## Thermal generation leakage from a continuum of gap states

### Premises and conventions

Consider a depleted layer of hydrogenated amorphous silicon that occupies $0<x<d$. Energies are electron energies. The valence and conduction mobility edges are $E_v$ and $E_c$, and $E_g=E_c-E_v$ is the mobility gap. The elementary charge $q$ is positive, $k$ is Boltzmann's constant and $T$ is the uniform temperature. The derivation rests on five premises.

1. The gap contains independent one-electron states. Their density $g$, per unit volume and unit energy, is constant from $E_v$ to $E_c$ and throughout the layer.
2. The layer is depleted: free carriers are so scarce that their capture into gap states is left out. Each state then changes its charge by emission alone.
3. An occupied state at energy $E$ emits its electron into the conduction band at the rate $e_n$. An empty state emits a hole into the valence band, which means that it takes up a valence electron, at the rate $e_p$. The rates are
$$e_n(E)=\nu_n\,e^{-(E_c-E)/kT},\qquad e_p(E)=\nu_p\,e^{-(E-E_v)/kT}.$$
The prefactors $\nu_n$ and $\nu_p$ depend on neither energy, position nor field, and they include any degeneracy factors.
4. The occupancies have reached their steady values.
5. Every emitted carrier is collected, and the contacts inject none.

### Steady occupancy of one state

Let $f$ be the probability that a state at energy $E$ holds an electron. Hole emission fills the state when it is empty, and electron emission empties it when it is full:
$$\frac{df}{dt}=e_p(1-f)-e_n f .$$
Setting the derivative to zero gives the steady occupancy
$$f_s=\frac{e_p}{e_n+e_p}.$$
The state emits electrons at the mean rate $e_nf_s$ and holes at the mean rate $e_p(1-f_s)$. Insertion of $f_s$ makes both equal to
$$r(E)=\frac{e_n e_p}{e_n+e_p}.$$
One electron and one hole are thus released per cycle, and $r$ is the rate of pair generation by one state.

### The most active energy

The product of the two emission rates does not depend on $E$, because the energy cancels in the exponent:
$$e_ne_p=\nu_n\nu_p\,e^{-E_g/kT}.$$
Let $E_0$ be the energy at which the two rates are equal. Taking the logarithm of $e_n(E_0)=e_p(E_0)$ and solving for $E_0$ gives
$$E_0=\frac{E_c+E_v}{2}+\frac{kT}{2}\ln\frac{\nu_p}{\nu_n}.$$
Both rates at this energy equal the square root of their product,
$$e_0=\sqrt{\nu_n\nu_p}\;e^{-E_g/2kT}.$$
With the scaled energy $u=(E-E_0)/kT$, the exponential laws become $e_n=e_0e^{u}$ and $e_p=e_0e^{-u}$. Their sum is $2e_0\cosh u$, so that
$$r(E)=\frac{e_0^2}{2e_0\cosh u}=\frac{e_0}{2\cosh u}.$$
Since $\cosh u$ has its minimum at $u=0$, a state at $E_0$ generates pairs fastest, at the rate $e_0/2$. On either side one of the two emission steps becomes slower and limits the cycle.

The scaled energy $u$ runs along the horizontal axis of the figure, and the rates $e_n$, $e_p$ and $r$ are plotted in units of $e_0$, so that no values of the prefactors, the gap or the temperature need to be fixed. Away from $u=0$ the pair generation rate follows the slower of the two emission rates: hole emission above $E_0$ and electron emission below it. Where the two emission rates cross, $r$ has its rounded maximum at half their common value.

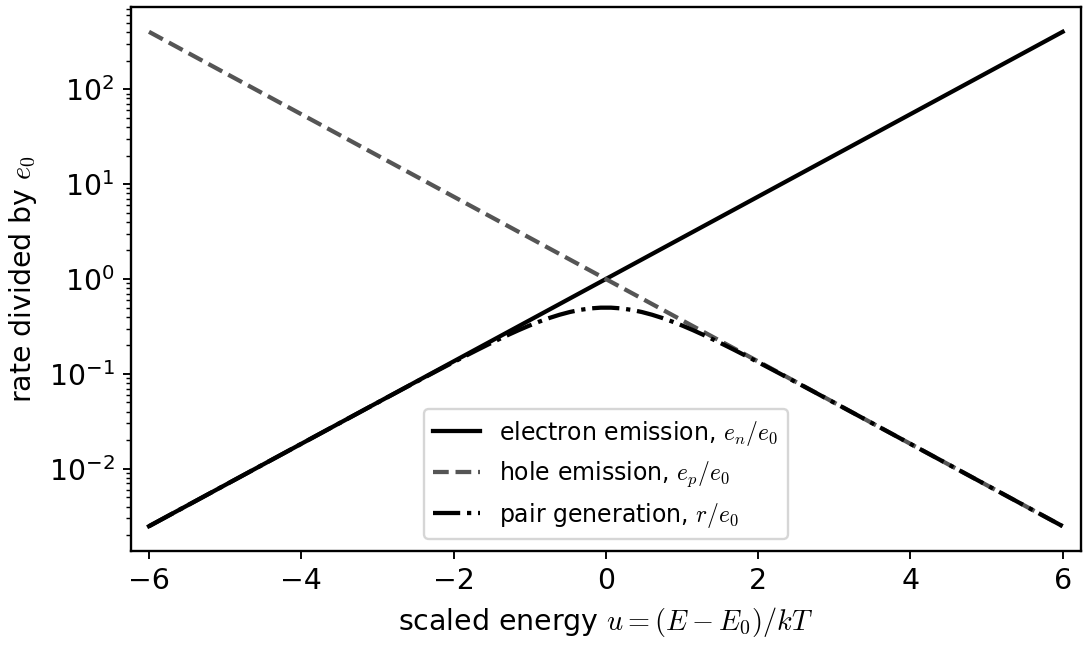

The same substitution gives the occupancy
$$f_s=\frac{1}{1+e^{2u}}=\frac{1}{1+e^{2(E-E_0)/kT}}.$$
It falls from one to zero around $E_0$, with $kT/2$ in the place that $kT$ has in a Fermi function.

### Integration over the gap

The states between $E$ and $E+dE$ have the density $g\,dE$ and contribute $g\,r(E)\,dE$ to the volume generation rate. With $dE=kT\,du$,
$$G=\int_{E_v}^{E_c}g\,r(E)\,dE=\frac{g\,kT\,e_0}{2}\int_{u_v}^{u_c}\frac{du}{\cosh u},$$
where $u_v=(E_v-E_0)/kT$ and $u_c=(E_c-E_0)/kT$.

An antiderivative of the integrand is $2\arctan e^u$, since
$$\frac{d}{du}\,2\arctan e^u=\frac{2e^u}{1+e^{2u}}=\frac{1}{\cosh u}.$$
To insert the limits, define
$$\varepsilon=e^{-E_g/2kT},\qquad \rho=\sqrt{\nu_p/\nu_n}.$$
The expression for $E_0$ then yields $e^{-u_c}=\varepsilon\rho$ and $e^{u_v}=\varepsilon/\rho$. For positive argument, $\arctan(1/y)=\pi/2-\arctan y$. The integral over the finite gap therefore gives
$$G=g\,kT\,e_0\left[\frac{\pi}{2}-\arctan(\varepsilon\rho)-\arctan\frac{\varepsilon}{\rho}\right].$$

The two arctangents account for the missing tails beyond the mobility edges. Both vanish in the limit $\varepsilon(\rho+1/\rho)\to0$, which leaves
$$\boxed{G=\frac{\pi}{2}\,g\,kT\sqrt{\nu_n\nu_p}\;e^{-E_g/2kT}}$$

Let $\delta$ be the relative amount by which this limiting form exceeds the finite-gap result, measured against the limiting form. Because $0<\arctan y<y$ for positive $y$,
$$0<\delta<\frac{2}{\pi}\,\varepsilon\left(\rho+\frac1\rho\right).$$
This bound turns the replacement of the finite gap by infinite limits into a condition that can be evaluated.

The boxed result can be read as a product. The most active state generates pairs at the rate $e_0/2$, and the continuum acts like a density $\pi g kT$ of such states.

### From generation to leakage current

Let the electric field point along $+x$. Holes then drift towards $x=d$ and electrons towards $x=0$. Let $J_n$ and $J_p$ be the electron and hole current densities, counted positive along $+x$. In the steady state the continuity equations are
$$\frac{dJ_n}{dx}=-qG,\qquad \frac{dJ_p}{dx}=qG .$$
No electrons are injected at $x=d$ and no holes at $x=0$, so $J_n(d)=0$ and $J_p(0)=0$. Integration gives
$$J_n(x)=qG(d-x),\qquad J_p(x)=qGx .$$
Their sum is the same at every position:
$$J=J_n+J_p=qGd=\frac{\pi}{2}\,q\,d\,g\,kT\sqrt{\nu_n\nu_p}\;e^{-E_g/2kT}.$$
A pair contributes one elementary charge to the external circuit, not two, because its electron and its hole together traverse the layer once.

### Consequences

**States that matter.** The share $S$ of the generation that comes from energies within $w\,kT$ of $E_0$ follows from the same antiderivative. In the limit of wide gap,
$$S=\frac1\pi\int_{-w}^{w}\frac{du}{\cosh u}=\frac4\pi\arctan e^{w}-1,$$
and inversion gives
$$w=\ln\tan\frac{\pi(1+S)}{4}.$$
Suppose that defect creation multiplies the density of states by $M$ inside this window and leaves it unchanged outside. The inside share is multiplied by $M$ and the outside share $1-S$ stays as it was, so the leakage grows by the factor
$$MS+(1-S)=1+(M-1)S.$$
If the density grows by $M$ throughout the gap, the factor is $M$.

**Temperature dependence.** Let $g$, $\nu_n$, $\nu_p$ and $E_g$ be independent of temperature. With $b=1/kT$, the logarithm of the leakage is a constant minus $\ln b$ minus $bE_g/2$. The local activation energy is therefore
$$E_a=-\frac{d\ln J}{db}=\frac{E_g}{2}+kT .$$
The term $kT$ comes from the width of the active energy window, which grows in proportion to temperature.

**Time to reach the steady state.** If depletion is imposed at $t=0$, the rate equation for the occupancy has the solution
$$f(t)=f_s+\left[f(0)-f_s\right]e^{-(e_n+e_p)t}.$$
Since $e_n+e_p=2e_0\cosh u\ge 2e_0$, the slowest state is the one at $E_0$. Every deviation from the steady occupancy has shrunk to at most a fraction $\eta$ of its initial value after
$$t_\eta=\frac{\ln(1/\eta)}{2e_0}.$$
This time does not contain $g$. Added defects with the same prefactors raise the leakage but leave $t_\eta$ unchanged.

### Numerical illustration: a light-soaked intrinsic layer

Take a model intrinsic layer of thickness 500 nm at 300 K. Before light soaking its gap-state density is assumed to be 10¹⁶ $\mathrm{cm^{-3}\,eV^{-1}}$. Light soaking multiplies this density by 10 throughout the gap, which gives 1.00 × 10¹⁷ $\mathrm{cm^{-3}\,eV^{-1}}$. The mobility gap is assumed to be 1.8 eV, and the prefactors are assumed to be $\nu_n=$ 10¹² $\mathrm{s^{-1}}$ and $\nu_p=$ 10¹¹ $\mathrm{s^{-1}}$. These three parameters are taken to be unchanged by the soaking. The bias is assumed to deplete the whole thickness and to collect all carriers both before and after it.

The calculation proceeds in four steps.

1. The thermal energy is $kT=$ 25.9 meV. The most active energy is displaced from midgap by $E_0-(E_c+E_v)/2=$ −29.8 meV.
2. The emission rate at that energy is $e_0=$ 2.40 × 10⁻⁴ $\mathrm{s^{-1}}$.
3. The soaked layer generates $G=$ 9.76 × 10¹¹ pairs per $\mathrm{cm^3}$ and second. The bound on the relative error from the infinite limits is 1.7 × 10⁻¹⁵.
4. Multiplication by $qd$ gives the leakage current densities below.

| State of the model layer | $g$ ($\mathrm{cm^{-3}\,eV^{-1}}$) | $J$ ($\mathrm{A\,cm^{-2}}$) |
|---|---|---|
| Before light soaking | 10¹⁶ | 7.82 × 10⁻¹³ |
| After light soaking | 1.00 × 10¹⁷ | 7.82 × 10⁻¹² |

A share $S=$ 0.99 of the generation comes from states within 125 meV of $E_0$. Had the soaking multiplied the density by 10 inside this window alone, the leakage would have grown by the factor 9.91.

The local activation energy of the leakage is 0.926 eV. For $\eta=$ 0.01, the settling time is $t_\eta=$ 9580 s, both before and after soaking. The tabulated currents belong to the steady state that the occupancies approach on this time scale. They are results of the model with its assumed parameters.